# Relaxation time of SiHCl₃ ⇌ SiCl₂ + HCl

**Model.** A closed, well-mixed cell of constant volume and temperature holds SiHCl₃, SiCl₂ and HCl (number densities $a$, $b$, $h$) in H₂. One reversible reaction runs, with mass-action rate

$$\dot b = k_f a - k_r b h .$$

H₂ acts as bath gas; $k_f$ and $k_r$ are constants. Two sums are conserved:

$$S = a + b, \qquad H = h - b .$$

$S$ is the total silicon density and $H \ge 0$ the density of added HCl. One variable, $b$, remains.

**Equilibrium.** With $K = k_f/k_r$, the condition $b_e(b_e+H) = K(S-b_e)$ has the positive root

$$b_e = \tfrac12\left[-(K+H) + \sqrt{(K+H)^2 + 4KS}\right], \qquad h_e = b_e + H .$$

**Disturbance.** Set $b = b_e + x$ at fixed $S$ and $H$, so $a = a_e - x$ and $h = h_e + x$. The equilibrium terms cancel:

$$\dot x = -\lambda x - k_r x^2, \qquad \lambda = k_f + k_r(b_e + h_e).$$

The solution for $x(0) = x_0$ is

$$x(t) = \frac{x_0\,e^{-\lambda t}}{1 + (k_r x_0/\lambda)\,(1 - e^{-\lambda t})} .$$

For $k_r|x_0| \ll \lambda$ this becomes $x_0 e^{-t/\tau}$ with $1/\tau = \lambda$.

**Closed form.** Inserting $b_e$ gives

$$\frac1\tau = k_r\sqrt{(K+H)^2 + 4KS} .$$

**Effect of added HCl** at fixed $S$, $k_f$, $k_r$:

$$\frac{\partial b_e}{\partial H} = -\frac{k_r b_e}{\lambda} < 0, \qquad \frac{\partial \lambda}{\partial H} = \frac{k_r^2 (K+H)}{\lambda} > 0 .$$

SiCl₂ falls, but $b_e + h_e$ rises, so $\tau$ shortens.

**Comparison with the general linearisation.** Let $a$, $b$, $h$ vary independently about equilibrium. The rate matrix is

$$J = \begin{pmatrix} -k_f & k_r h_e & k_r b_e \\ k_f & -k_r h_e & -k_r b_e \\ k_f & -k_r h_e & -k_r b_e \end{pmatrix}, \qquad \det(z - J) = z^2(z + \lambda).$$

The two zero eigenvalues belong to the conserved $S$ and $H$. The third is $-\lambda$, the rate of the one-variable model. A disturbance that changes $S$ or $H$ relaxes to the equilibrium of the new values.

**Numbers.** The feed is at 1200 K and 20 Torr before dissociation, so the ideal-gas total density is $n = p/(k_BT)$ = 1.61 × 10¹⁷ cm⁻³. Assumed model parameters:

- SiHCl₃ fraction of the feed: 1 %
- added HCl, replacing H₂ at the same $n$: 2 %
- $k_f$ = 5 s⁻¹
- $k_r$ = 1.0 × 10⁻¹⁴ cm³ s⁻¹

| Quantity | no added HCl | with added HCl |
|---|---|---|
| $b_e$ (cm⁻³) | 6.81 × 10¹⁴ | 2.05 × 10¹⁴ |
| $h_e$ (cm⁻³) | 6.81 × 10¹⁴ | 3.42 × 10¹⁵ |
| $k_f + k_r(b_e+h_e)$ (s⁻¹) | 18.6 | 41.3 |
| $k_r\sqrt{(K+H)^2+4KS}$ (s⁻¹) | 18.6 | 41.3 |
| $\tau$ (ms) | 53.7 | 24.2 |

**Finite disturbance.** Without added HCl, take $x_0$ = 5 % of $b_e$. After one $\tau$ the full solution gives $x/x_0$ = 0.3637; the linear law gives $e^{-1}$ = 0.3679. The quadratic term speeds the decay of this positive disturbance.

**Result.** For a small disturbance at fixed $S$, $H$, $T$ and volume,

$$\frac1\tau = k_f + k_r\left([\mathrm{SiCl_2}]_e + [\mathrm{HCl}]_e\right).$$

The relaxation rate $1/\tau$ and its three terms $k_f$, $k_r b_e$ and $k_r h_e$ are plotted against the added HCl fraction, at 1200 K and 20 Torr with 1 % SiHCl₃ in the feed, $k_f$ = 5 s⁻¹ and $k_r$ = 1.0 × 10⁻¹⁴ cm³ s⁻¹. The HCl term grows by more than the SiCl₂ term falls, so the rate rises from 18.6 s⁻¹ without added HCl to 41.3 s⁻¹ at 2 %.

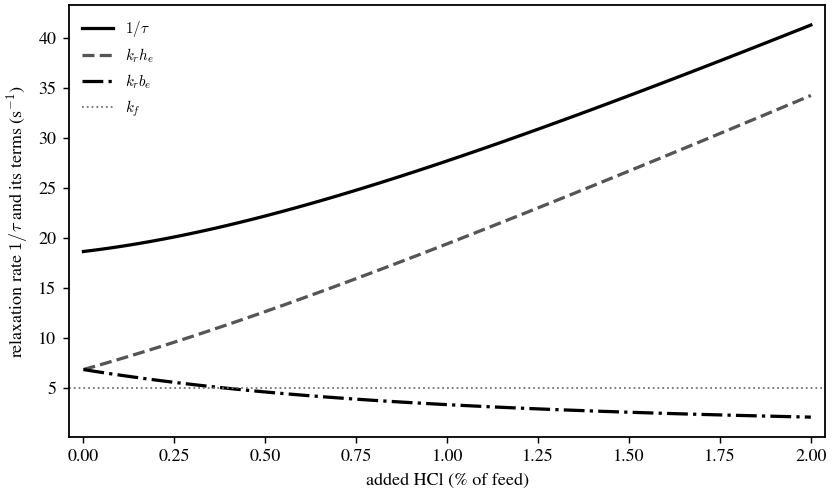

